# One electron, just through the hole

An electron crosses a circular hole in a thin insulating screen between two halves of a free-electron metal. Random flights, with isotropic scattering and a mirror-like screen, give its chance $p$ of finally returning. The resistance is $R=R_S/(1-2p)$, where $R_S$ is the ballistic value. The plain sum adds Maxwell's diffusive resistance to $R_S$; the same relation then assigns it a return chance $p'$.

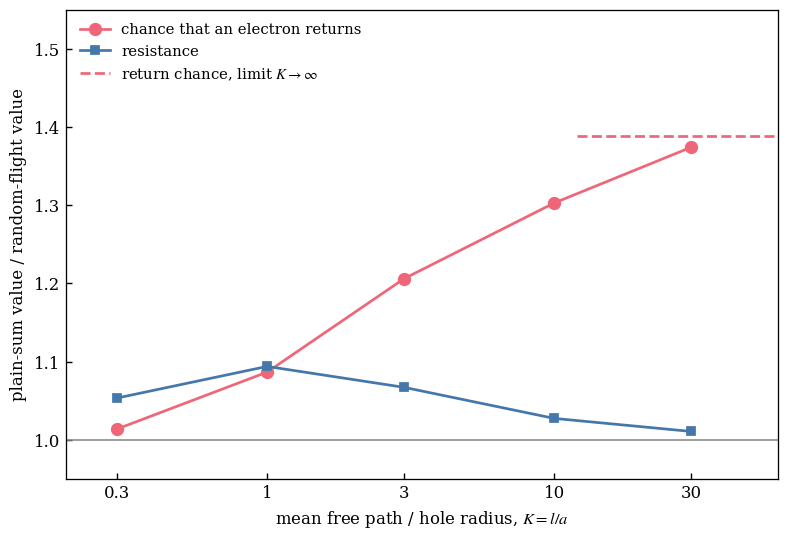

**1. Does the plain sum send the electron back too often or too rarely?**

Too often: every salmon point lies above the grey line. Since $R$ rises with $p$, the blue points must lie above it too.

**2. Why do the curves separate at large $K$?**

A return then needs one collision near the hole, so $p\propto1/K$. So does $p'$, with a larger prefactor: their ratio approaches the dashed line, while the resistance error, about $2(p'-p)$, vanishes.

**3. How often does the electron return at $K=30$?**

Read the salmon height $f=p'/p$ and the blue height $g$. Eliminating $p'$ gives

$$p=\frac{g-1}{2(fg-1)},$$

about 1%.

**4. And where the curves cross?**

There $f=g$, so $p=1/[2(1+f)]$. The crossing height puts $p$ just under one quarter, halfway to the diffusive limit of one half.